# Néel stabilisation energy and Richter disaccommodation

An interstitial solute in a ferromagnet can lower its energy by choosing among sites whose axes differ in their angle to the magnetisation. A domain wall left at rest is then held by the solutes around it, and the initial susceptibility falls with time. The derivation runs from the site energies to the time-dependent reluctivity $r(t)=1/\chi(t)$. SI units are used, $\chi=M/H$ refers to the internal field, and $k_B$ is Boltzmann's constant.

## Premises

1. Carbon occupies the octahedral interstices of body-centred cubic iron. Each interstice has its axis along one cube edge $i=1,2,3$, and the three types are equally numerous. The total solute density $n$ is so small that solutes neither interact nor block one another.
2. With magnetisation direction cosines $\alpha_i$, a solute on a site of type $i$ has the energy $w\alpha_i^2$, with $|w|\ll k_BT$. Terms are kept to leading order in $w/k_BT$.
3. The saddle-point energy for a jump does not depend on the magnetisation direction, which is taken as uniform over one jump length.
4. At $t=0$, just after demagnetisation, the three types are equally populated everywhere. The walls then rest until a short, weak field measures $\chi$. The populations are frozen during this reading.
5. The susceptibility comes from rigid displacement of identical, planar 180° walls.

## Induced anisotropy at equilibrium

Let the magnetisation be held along $\alpha'$ until the solutes equilibrate. Boltzmann statistics give the density on type $i$:

$$n_i^{\rm eq}=n\,\frac{e^{-w\alpha_i'^2/k_BT}}{\sum_j e^{-w\alpha_j'^2/k_BT}} .$$

To first order the numerator is $1-w\alpha_i'^2/k_BT$. Because $\sum_j\alpha_j'^2=1$, the denominator is $3-w/k_BT$. Hence

$$n_i^{\rm eq}=\frac n3\left[1-\frac{w}{k_BT}\left(\alpha_i'^2-\frac13\right)\right].$$

Now turn the magnetisation quickly to $\alpha$, with the solutes frozen. The energy density is $\sum_i n_i^{\rm eq}w\alpha_i^2$, or

$$E_{\rm eq}(\alpha;\alpha')=\frac{nw}{3}-\frac{nw^2}{3k_BT}\left(\sum_i\alpha_i^2\alpha_i'^2-\frac13\right).$$

The direction-dependent part is the induced anisotropy. It contains $w^2$, so the sign of $w$ does not affect it.

## Build-up by solute jumps

An octahedral site has four nearest octahedral neighbours at half the cube edge. For example, the site at $(\tfrac12,0,0)$, in units of the cube edge, has axis 1. Its neighbours $(\tfrac12,\pm\tfrac12,0)$ have axis 3, and $(\tfrac12,0,\pm\tfrac12)$ have axis 2. Each jump therefore changes the type, with two neighbours of each other type.

Let $\kappa$ be the rate, at $w=0$, of jumping from one type into one given other type, summed over both neighbours. Under premise 3, the site energy $\epsilon_i=w\alpha_i'^2$ lowers the barrier out of type $i$ by $\epsilon_i$. The gain from the other two types and the loss to them give

$$\frac{dn_i}{dt}=\kappa\sum_{j\ne i}n_je^{\epsilon_j/k_BT}-2\kappa n_ie^{\epsilon_i/k_BT}
=\kappa\sum_jn_je^{\epsilon_j/k_BT}-3\kappa n_ie^{\epsilon_i/k_BT}.$$

Write $n_i=n/3+\delta n_i$, where $\sum_i\delta n_i=0$ and $\delta n_i$ is of first order in $w/k_BT$. Since $\sum_j\epsilon_j=w$, the first-order terms are

$$\frac{d\,\delta n_i}{dt}=-3\kappa\left[\delta n_i+\frac{nw}{3k_BT}\left(\alpha_i'^2-\frac13\right)\right]
=-\frac{n_i-n_i^{\rm eq}}{\tau},\qquad \tau=\frac1{3\kappa}.$$

Starting from $\delta n_i=0$, the solution is

$$\delta n_i(t)=\left(n_i^{\rm eq}-\frac n3\right)\left(1-e^{-t/\tau}\right).$$

The induced anisotropy thus acquires the factor $1-e^{-t/\tau}$:

$$E(\alpha,t;\alpha')=\frac{nw}{3}-\frac{nw^2}{3k_BT}\left(\sum_i\alpha_i^2\alpha_i'^2-\frac13\right)\left(1-e^{-t/\tau}\right).$$

## Distribution of relaxation times

Suppose that the solutes form classes that do not exchange atoms, each with its own $\tau$ and the same $w$. Let $g(\ln\tau)\,d\ln\tau$ be the fraction in an interval, the same at every point of the wall. The energies of the classes add, so the factor $1-e^{-t/\tau}$ is replaced by

$$G(t)=\int g(\ln\tau)\left(1-e^{-t/\tau}\right)d\ln\tau,\qquad \int g\,d\ln\tau=1.$$

For the Richter box distribution, $g=1/\ln(\tau_2/\tau_1)$ between $\tau_1$ and $\tau_2>\tau_1$, and $g=0$ outside. Substitute $y=t/\tau$, for which $d\ln\tau=-dy/y$:

$$\int_{\tau_1}^{\tau_2}e^{-t/\tau}\frac{d\tau}{\tau}=\int_{t/\tau_2}^{t/\tau_1}\frac{e^{-y}}{y}\,dy .$$

With the exponential integral $E_1(z)=\int_z^\infty e^{-y}\,dy/y$, this becomes

$$\boxed{G(t)=1-\frac{E_1(t/\tau_2)-E_1(t/\tau_1)}{\ln(\tau_2/\tau_1)}}$$

Since $dE_1/dz=-e^{-z}/z$, the slope on a logarithmic time axis is

$$\frac{dG}{d\ln t}=\frac{e^{-t/\tau_2}-e^{-t/\tau_1}}{\ln(\tau_2/\tau_1)}>0 .$$

Setting the derivative of this slope to zero requires $e^{-t/\tau_1}/\tau_1=e^{-t/\tau_2}/\tau_2$. The steepest point is therefore

$$t_*=\frac{\ln(\tau_2/\tau_1)}{1/\tau_1-1/\tau_2}.$$

For $\tau_1\ll t\ll\tau_2$, $E_1(t/\tau_1)$ tends to zero and $E_1(t/\tau_2)$ tends to $-\gamma_E-\ln(t/\tau_2)$, where $\gamma_E$ is Euler's constant. In that window

$$G(t)\simeq\frac{\ln(t/\tau_1)+\gamma_E}{\ln(\tau_2/\tau_1)},$$

so the after-effect is logarithmic in time.

A box in $\ln\tau$ follows from a uniform spread of activation energies. If $\tau=\tau_0e^{Q/k_BT}$ with common $\tau_0$, and $Q$ is uniformly distributed from $Q_1$ to $Q_2$, then $\ln\tau$ is uniform too, and $\ln(\tau_2/\tau_1)=(Q_2-Q_1)/k_BT$.

## Stabilisation energy of a wall

Take the wall normal along axis 1 and the domains magnetised along $\pm$ axis 3. As a model profile, let

$$\alpha_1'=0,\qquad \alpha_2'=\operatorname{sech}(x/\delta),\qquad \alpha_3'=\tanh(x/\delta),$$

where $\delta$ is the wall-width parameter. The wall has rested at $x=0$ for a time $t$ and is now displaced rigidly by $u$. Write $p_i(x)=\alpha_i'^2(x)$. The increase in induced anisotropy energy per wall area is

$$W(u,t)=\frac{nw^2}{3k_BT}G(t)\int_{-\infty}^{\infty}\sum_i\left[p_i(x)^2-p_i(x)p_i(x-u)\right]dx .$$

The convergent integral $\int(\sum_ip_i^2-1)\,dx$ is unchanged by a shift. Half of the first term may therefore be replaced by its shifted copy, which completes a square:

$$W=\frac{nw^2}{6k_BT}G\int_{-\infty}^{\infty}\sum_i\left[p_i(x)-p_i(x-u)\right]^2dx .$$

Since $p_2=\operatorname{sech}^2(x/\delta)$ and $p_3=1-p_2$, types 2 and 3 contribute equally. With $y=x/\delta$ and $v=u/\delta$,

$$W=\frac{nw^2\delta}{3k_BT}G\int_{-\infty}^{\infty}\left[\operatorname{sech}^2y-\operatorname{sech}^2(y-v)\right]^2dy .$$

Each squared term integrates to $\int\operatorname{sech}^4y\,dy=4/3$. For the cross term, let $a=\tanh y$ and $b=\tanh(y-v)$. The addition theorems give

$$\operatorname{sech}^2y\,\operatorname{sech}^2(y-v)=\frac{(a-b)^2}{\sinh^2v},\qquad 1-ab=(a-b)\coth v .$$

Expanding the square and using the second relation,

$$(a-b)^2=2(1-ab)-(1-a^2)-(1-b^2)=2(a-b)\coth v-\operatorname{sech}^2y-\operatorname{sech}^2(y-v).$$

Because $\int(a-b)\,dy=2v$ and $\int\operatorname{sech}^2y\,dy=2$, the integral of $(a-b)^2$ is $4(v\coth v-1)$. Therefore

$$\boxed{W(u,t)=\frac{nw^2\delta}{3k_BT}\,\Phi(u/\delta)\,G(t),\qquad
\Phi(v)=\frac83-\frac{8(v\coth v-1)}{\sinh^2v}}$$

For $u\gg\delta$, $\Phi\to8/3$, and the full stabilisation energy per area is $8nw^2\delta G/(9k_BT)$. For small $v$,

$$v\coth v-1=\frac{v^2}{3}-\frac{v^4}{45}+\dots,\qquad \sinh^2v=v^2+\frac{v^4}{3}+\dots,$$

so $\Phi=16v^2/15+\dots$. The wall consequently sits in a parabolic well:

$$W=\tfrac12K_sG(t)u^2,\qquad K_s=\frac{32\,nw^2}{45\,k_BT\,\delta}.$$

## Reluctivity

Let the time-independent part of the wall potential be $\tfrac12K_0u^2$ per area. A field $H$ along axis 3 enlarges the domains magnetised along it. With spontaneous magnetisation $M_s$, the energy per wall area is

$$\tfrac12\left[K_0+K_sG(t)\right]u^2-2\mu_0M_sHu,$$

where positive $u$ enlarges the favoured domain. The minimum is at $u=2\mu_0M_sH/[K_0+K_sG(t)]$. If $S$ is the wall area per volume, then $M=2M_sSu$. Dividing $H$ by $M$ gives

$$\boxed{\frac1{\chi(t)}=r_0+\Delta r\,G(t),\qquad
r_0=\frac{K_0}{4\mu_0M_s^2S},\qquad
\Delta r=\frac{8\,nw^2}{45\,\mu_0M_s^2S\,\delta\,k_BT}}$$

The reluctivity, rather than the susceptibility, is linear in $G$, because the stiffnesses of the two wells add. The disaccommodation between times $t_a$ and $t_b$ is $r(t_b)-r(t_a)=\Delta r\,[G(t_b)-G(t_a)]$.

## Illustration: carbon in α-iron at 250 K

Consider a model crystal with 10⁻⁴ carbon atoms per iron atom. The cube edge is assumed to be 0.29 nm, with two iron atoms per cube, so $n$ is 8.20 × 10²⁴ m⁻³. The compiled spin moment of bcc iron is 2.13 $\mu_B$ per atom (Ekholm 2018, temperature not stated). Taking this moment alone for the magnetisation gives $M_s$ = 1.62 × 10⁶ A/m.

The other model parameters are assumed:

- site energy $w$ = 1 meV;
- wall-width parameter $\delta$ = 30 nm;
- wall area per volume $S$ = 10⁵ m⁻¹;
- susceptibility before stabilisation $1/r_0$ = 500;
- relaxation prefactor $\tau_0$ = 2 × 10⁻¹⁵ s;
- activation energies uniformly distributed from 0.80 to 0.86 eV.

The expansion parameter $w/k_BT$ is 0.0464. The induced anisotropy coefficient $nw^2/(3k_BT)$ is 20.3 J/m³, and the full stabilisation energy per wall area at $G=1$ is 1.63 × 10⁻⁶ J/m². The reluctivity amplitude is $\Delta r$ = 0.00110, compared with $r_0$ = 0.00200.

The limits of the box are $\tau_1$ = 26.8 s and $\tau_2$ = 434 s. The slope $dG/d\ln t$ peaks at $t_*$ = 79.6 s. Each reading lasts 0.1 s, less than a hundredth of $\tau_1$, in a field of 1 A/m. Before stabilisation this field displaces the wall by 0.0514 of $\delta$. At that displacement the ratio of $\Phi(v)$ to $16v^2/15$ is 0.9994.

Separate runs, each starting from demagnetisation, give:

| Waiting time (s) | $G$ | $1/\chi$ | $\chi$ |
|---|---|---|---|
| 10 | 0.114 | 0.00213 | 471 |
| 100 | 0.604 | 0.00266 | 376 |
| 1000 | 0.988 | 0.00308 | 324 |

Between the first and last waiting times the model's reluctivity rises by 9.58 × 10⁻⁴, and its susceptibility falls by the fraction 0.311.

The reluctivity $1/\chi$ is plotted against the waiting time at 250 K and, for comparison, at 240 K and 230 K, with $r_0$, $M_s$ and the other model parameters held fixed. Each curve rises from $r_0$ to a plateau at $r_0+\Delta r$. Cooling moves the rise to longer times and lifts the plateau slightly, because $\Delta r$ is proportional to $1/T$.

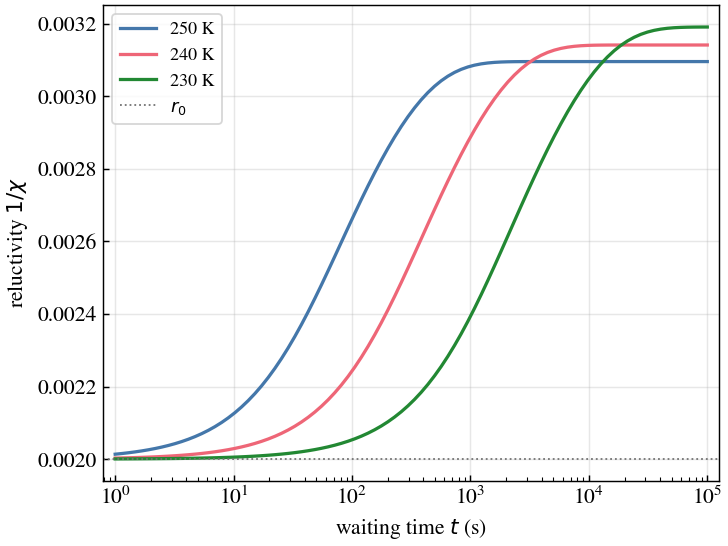

